Dear colleague,

The flow in your interacting rarefaction waves follows from the Riemann function of the Euler–Poisson–Darboux equation

$$Lu\equiv u_{rs}+a\,(u_r+u_s)=0,\qquad a=\frac{n}{\sigma},\quad \sigma=r+s, \tag{1}$$

where letter subscripts denote partial derivatives and $n$ is a real constant. With $\sigma_0=r_0+s_0$ and $P_\nu$ the Legendre function of the first kind, that function is

$$R(r,s;r_0,s_0)=\left(\frac{\sigma}{\sigma_0}\right)^{n}P_{n-1}(1-2z),\qquad z=-\frac{(r-r_0)(s-s_0)}{\sigma\sigma_0}. \tag{2}$$

I shall derive it for you twice, once by reduction to an ordinary differential equation and once by superposing separated solutions.

## Why the gas obeys this equation

Take plane, smooth, isentropic flow of an ideal gas with a constant ratio of specific heats $\gamma>1$. Let $v$ be the velocity, $\rho$ the density and $c$ the sound speed, so that $c^2\propto\rho^{\gamma-1}$. The continuity and Euler equations read

$$c_t+vc_x+\frac{\gamma-1}{2}\,cv_x=0,\qquad v_t+vv_x+\frac{2}{\gamma-1}\,cc_x=0 .$$

My convention for the Riemann invariants is

$$r=\frac{c}{\gamma-1}+\frac v2,\qquad s=\frac{c}{\gamma-1}-\frac v2,$$

so that $v=r-s$ and $c=(\gamma-1)\sigma/2$. The flow equations combine into $r_t+(v+c)r_x=0$ and $s_t+(v-c)s_x=0$. Where the map from $(x,t)$ to $(r,s)$ is invertible, we may use $r$ and $s$ as coordinates. Since $r$ is constant along $dx/dt=v+c$, and $s$ along $dx/dt=v-c$,

$$x_s=(v+c)\,t_s,\qquad x_r=(v-c)\,t_r. \tag{3}$$

Equating the mixed derivatives of $x$ gives $2c\,t_{rs}+\tfrac12(\gamma+1)(t_r+t_s)=0$. Thus $t(r,s)$ obeys (1) with

$$n=\frac{\gamma+1}{2(\gamma-1)}.$$

## The problem that both routes solve

Work on a closed rectangle with opposite corners $(r_0,s_0)$ and $(r_1,s_1)$, on which $\sigma>0$. The Riemann function is defined as the solution of the adjoint equation

$$L^*R\equiv R_{rs}-(aR)_r-(aR)_s=0$$

with $R_r=aR$ on $s=s_0$, $R_s=aR$ on $r=r_0$, and $R=1$ at $(r_0,s_0)$. Its use rests on the identity

$$R\,Lu-u\,L^*R=\partial_r\big[R(u_s+au)\big]-\partial_s\big[u(R_r-aR)\big].$$

Integrate this over the rectangle for a solution $u$ of (1). On $s=s_0$ the second bracket vanishes, and on $r=r_0$ the first equals $(Ru)_s$. One integration by parts along $s=s_1$ then leaves

$$u(r_0,s_0)=(Ru)\big|_{(r_1,s_1)}+\int_{r_1}^{r_0}R\,(u_r+au)\big|_{s=s_1}dr+\int_{s_1}^{s_0}R\,(u_s+au)\big|_{r=r_1}ds. \tag{4}$$

So $R$ carries data on two characteristics to the point $(r_0,s_0)$.

Now write $R=(\sigma/\sigma_0)^nW$. The first derivatives cancel from the adjoint equation, which becomes $W_{rs}=(a^2+da/d\sigma)W$. The side conditions say that $W$ is constant on the two characteristics through $(r_0,s_0)$. Hence

$$W_{rs}=\frac{n(n-1)}{\sigma^2}\,W,\qquad W(r,s_0)=W(r_0,s)=1. \tag{5}$$

This problem has at most one smooth solution. The difference $D$ of two solutions satisfies

$$D(r,s)=\int_{r_0}^{r}\!\int_{s_0}^{s}\frac{n(n-1)}{(r'+s')^2}\,D(r',s')\,ds'\,dr'.$$

If $K$ bounds the modulus of the kernel on the rectangle, $k$ iterations give $|D|\le \max|D|\,\big(K|r-r_0||s-s_0|\big)^k/(k!)^2$, which tends to zero as $k\to\infty$. Any smooth solution of (5) that we construct is therefore the one we want.

## First route: reduction to one variable

The variable $z$ vanishes on both characteristics through $(r_0,s_0)$. If we try $W=F(z)$, the two side conditions merge into $F(0)=1$. From the definition of $z$,

$$1-z=\frac{(r+s_0)(r_0+s)}{\sigma\sigma_0}, \tag{6}$$

$$z_r=-\frac{(s-s_0)(r_0+s)}{\sigma_0\sigma^2},\qquad z_s=-\frac{(r-r_0)(r+s_0)}{\sigma_0\sigma^2}.$$

Multiplying the two derivatives, and differentiating the first with respect to $s$, gives

$$z_rz_s=-\frac{z(1-z)}{\sigma^2},\qquad z_{rs}=-\frac{1-2z}{\sigma^2}.$$

Insert these in $W_{rs}=F''z_rz_s+F'z_{rs}$. Every term of (5) now carries the factor $\sigma^{-2}$, which cancels:

$$z(1-z)F''+(1-2z)F'+n(n-1)F=0. \tag{7}$$

For the solution regular at $z=0$, put $F=\sum_k f_kz^k$ with $f_0=1$. The coefficient of $z^k$ in (7) gives

$$(k+1)^2f_{k+1}=(k+n)(k+1-n)\,f_k .$$

This is the recursion of the hypergeometric series, so

$$F={}_2F_1(n,1-n;1;z)=P_{n-1}(1-2z).$$

The last equality is the definition of the Legendre function, and the substitution $\xi=1-2z$ turns (7) into Legendre's equation of degree $n-1$.

The series converges for $|z|<1$. Equation (7) has no singular point on the negative real axis, so the sum continues analytically to all $z<1$. That covers our rectangle: each of the four factors in (6) is the value of $r+s$ at one of its points, and hence $1-z>0$. This proves (2).

For a positive integer $n$, the factor $k+1-n$ ends the series, and $W$ is a polynomial in $z$ of degree $n-1$. For $n=3$ the recursion gives

$$W=1-6z+6z^2 .$$

## Second route: superposition of separated solutions

Start again from (5), with $n$ a positive integer. Putting $W=\sigma^nu$ gives

$$W_{rs}-\frac{n(n-1)}{\sigma^2}\,W=\sigma^n Lu ,$$

so solutions of (1) supply solutions of the differential equation in (5). For a product $u=f(r)g(s)$, equation (1) separates:

$$r+n\frac{f}{f'}=-s-n\frac{g}{g'}=\lambda .$$

Integration gives $f=(\lambda-r)^{-n}$ and $g=(\lambda+s)^{-n}$, for any complex separation constant $\lambda$. Superpose these products with an analytic weight $A(\lambda)$, along a small anticlockwise circle that encloses $\lambda=r$ and excludes $\lambda=-s$. By Cauchy's formula,

$$W=\frac{\sigma^n}{2\pi i}\oint\frac{A(\lambda)\,d\lambda}{(\lambda-r)^n(\lambda+s)^n}=\frac{\sigma^n}{(n-1)!}\,\frac{\partial^{\,n-1}}{\partial r^{\,n-1}}\frac{A(r)}{(r+s)^n}. \tag{8}$$

The circle can be held fixed under small changes of $r$ and $s$, so (8) solves the differential equation for every such weight.

We now fit the weight to the side conditions. The condition $W(r,s_0)=1$ requires

$$\frac{1}{(n-1)!}\,\frac{d^{\,n-1}}{dr^{\,n-1}}\frac{A(r)}{(r+s_0)^n}=\frac{1}{(r+s_0)^n}.$$

Integrating $n-1$ times shows that $A(r)/(r+s_0)^n$ equals $(-1)^{n-1}/(r+s_0)$ plus a polynomial of degree below $n-1$. Equivalently, $A(r)=(r+s_0)^{n-1}q(r)$, where $q$ is a polynomial of degree at most $n-1$ with $q(-s_0)=(-1)^{n-1}$. Use the remaining freedom to put all the zeros of $q$ at $r_0$:

$$A(\lambda)=\left[\frac{(\lambda-r_0)(\lambda+s_0)}{\sigma_0}\right]^{n-1}.$$

At $r=r_0$ a single term of the derivative in (8) survives, the one in which all $n-1$ differentiations fall on $(r-r_0)^{n-1}$. It equals $(n-1)!/\sigma^n$, so $W(r_0,s)=1$ as well. The solution of (5) is therefore

$$W=\frac{1}{2\pi i}\oint\left[\frac{\sigma(\lambda-r_0)(\lambda+s_0)}{\sigma_0(\lambda-r)(\lambda+s)}\right]^{n-1}\frac{\sigma\,d\lambda}{(\lambda-r)(\lambda+s)}. \tag{9}$$

To evaluate it for $s\ne s_0$, use the fractional linear map that sends $\lambda=r_0,\,-s_0,\,-s$ to $\tau=1,\,-1,\,\infty$:

$$\tau=1+\frac{2(s-s_0)(\lambda-r_0)}{\sigma_0(\lambda+s)}.$$

It sends the pole $\lambda=r$ to $\xi=1+2(r-r_0)(s-s_0)/(\sigma\sigma_0)$, which is $1-2z$. Further,

$$\tau+1=\frac{2(r_0+s)(\lambda+s_0)}{\sigma_0(\lambda+s)},\qquad \tau-\xi=\frac{2(s-s_0)(r_0+s)(\lambda-r)}{\sigma_0\,\sigma\,(\lambda+s)},$$

and these give

$$\frac{\tau^2-1}{2(\tau-\xi)}=\frac{\sigma(\lambda-r_0)(\lambda+s_0)}{\sigma_0(\lambda-r)(\lambda+s)},\qquad \frac{d\tau}{\tau-\xi}=\frac{\sigma\,d\lambda}{(\lambda-r)(\lambda+s)}.$$

You will recognise the two factors of (9). The small circle becomes an anticlockwise circle around $\xi$, so

$$W=\frac{1}{2\pi i}\oint\frac{(\tau^2-1)^{n-1}}{2^{n-1}(\tau-\xi)^n}\,d\tau=\frac{1}{2^{n-1}(n-1)!}\,\frac{d^{\,n-1}}{d\xi^{\,n-1}}(\xi^2-1)^{n-1}.$$

By Rodrigues' formula this is $P_{n-1}(\xi)$. On $s=s_0$ we already have $W=1=P_{n-1}(1)$, so (2) is proved a second time.

## What each route assumes

**Both routes** assume that $\sigma>0$ on the whole rectangle, which for the gas means that no vacuum state lies in it. Both end with the uniqueness of the solution of (5), which turns a trial form into the Riemann function. Neither takes a result from the other.

**The first route** assumes that $W$ is a function of the single variable $z$, regular at $z=0$. You must supply that variable in advance, and the cancellation of $\sigma^{-2}$ justifies the choice. It places no restriction on the real number $n$, so it covers every $\gamma>1$.

**The second route** assumes that $W$ is a superposition of separated solutions with an analytic weight. It needs no advance knowledge of $z$, which emerges from the image of the pole. It does need a positive integer $n$, so that the integrand of (8) is single-valued and has a pole at $\lambda=r$. It therefore covers the gases with $\gamma=(2n+1)/(2n-1)$.

## Your two rarefaction waves in nitrogen

Model nitrogen as an ideal gas with an assumed constant $\gamma$ of 1.4, so that $n=3$ and both routes apply. Let it rest in the slab $|x|<\ell$ with sound speed $c_1$, density $\rho_1$ and pressure $p_1$. Its invariants are $r_1=s_1=5c_1/2$. At $t=0$ open both ends to vacuum. Two centred rarefaction waves run inward, and their heads meet at $x=0$ at the time $t_1=\ell/c_1$.

In the right-hand wave $r=r_1$ and $x=\ell+(v-c)t$. This relation also holds on the characteristic that bounds the interaction region on the right. Differentiate it with respect to $s$ along that characteristic and compare with (3). You find $2c\,t_s=-\tfrac12(\gamma+1)t$, which is $t_s+at=0$. By mirror symmetry, $t_r+at=0$ on $s=s_1$.

Both integrals in (4) therefore vanish for $u=t$. Renaming the point of evaluation $(r,s)$, we have $t=t_1R(r_1,s_1;r,s)$, or

$$t=t_1\left(\frac{c_1}{c}\right)^3\left(1-6z+6z^2\right),\qquad z=-\frac{(r_1-r)(s_1-s)}{25\,c\,c_1}. \tag{10}$$

In the interaction region $r\le r_1$, $s\le s_1$ and $c>0$, so the rectangle has $\sigma>0$ and $z\le0$. Lowering $r$ or $s$ raises $c_1/c$ and does not lower $-z$, so $t_r$ and $t_s$ are negative. By (3) the Jacobian $x_rt_s-x_st_r=-2c\,t_rt_s$ does not vanish, and the change of coordinates is locally invertible, as we required.

On the midplane $v=0$ and $r=s$. With $y=c/c_1$ we have $z=-(1-y)^2/(4y)$, and (10) becomes

$$\frac{t}{t_1}=\frac{3+2y^2+3y^4}{8y^5},\qquad \frac{\rho}{\rho_1}=y^5,\qquad \frac{p}{p_1}=y^7. \tag{11}$$

Take a half-width $\ell$ of 10 cm, an initial temperature $T_1$ of 300 K and a molecular mass $m$ of 28 amu. Then $c_1=\sqrt{\gamma k_BT_1/m}$ is 353 m/s, and $t_1$ is 0.283 ms. For this model gas, a gauge on the midplane reads $p_1$ until $t_1$ and then passes through these values:

| $p/p_1$ | $c/c_1$ | $t/t_1$ | $t$ (ms) |
|---|---|---|---|
| 0.5 | 0.906 | 1.37 | 0.387 |
| 0.2 | 0.795 | 2.15 | 0.610 |
| 0.05 | 0.652 | 4.66 | 1.32 |

As $y\to0$, equation (11) gives $\rho t\to\tfrac38\rho_1t_1$. At late times the midplane density of the model therefore falls as $1/t$, and the pressure at your gauge as $t^{-7/5}$.

The midplane pressure and density hold their initial values until the heads meet at $t_1$, then fall and slowly approach these power laws from above. The curves after $t_1$ follow (11) for nitrogen with $\ell$ of 10 cm and $T_1$ of 300 K, on logarithmic axes where the late-time forms are straight lines. The points mark the three gauge readings of the table.

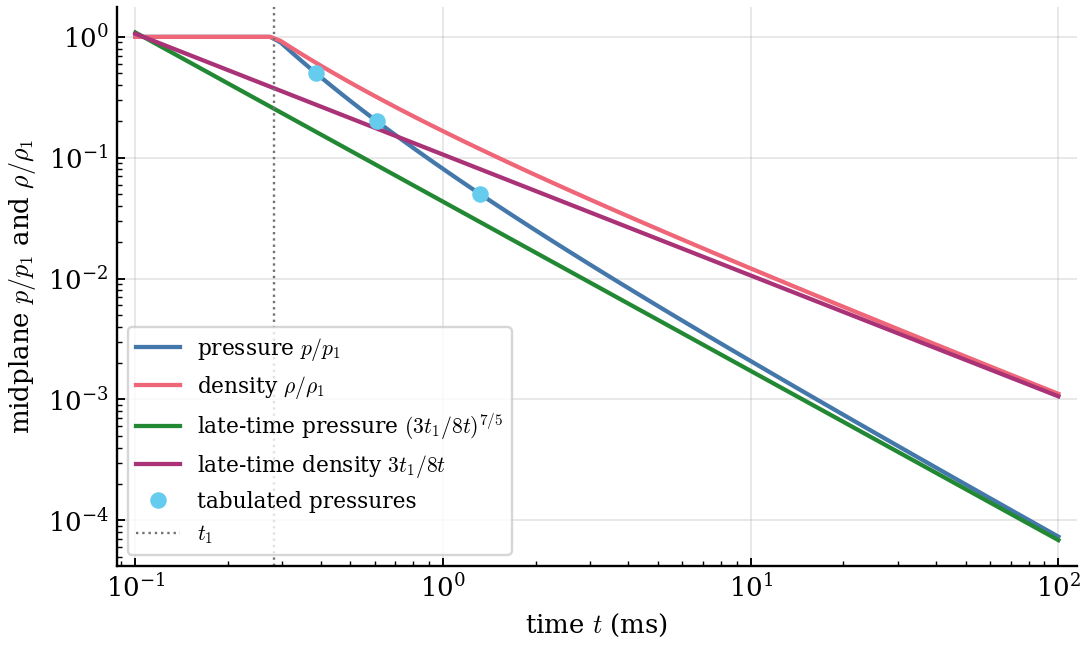

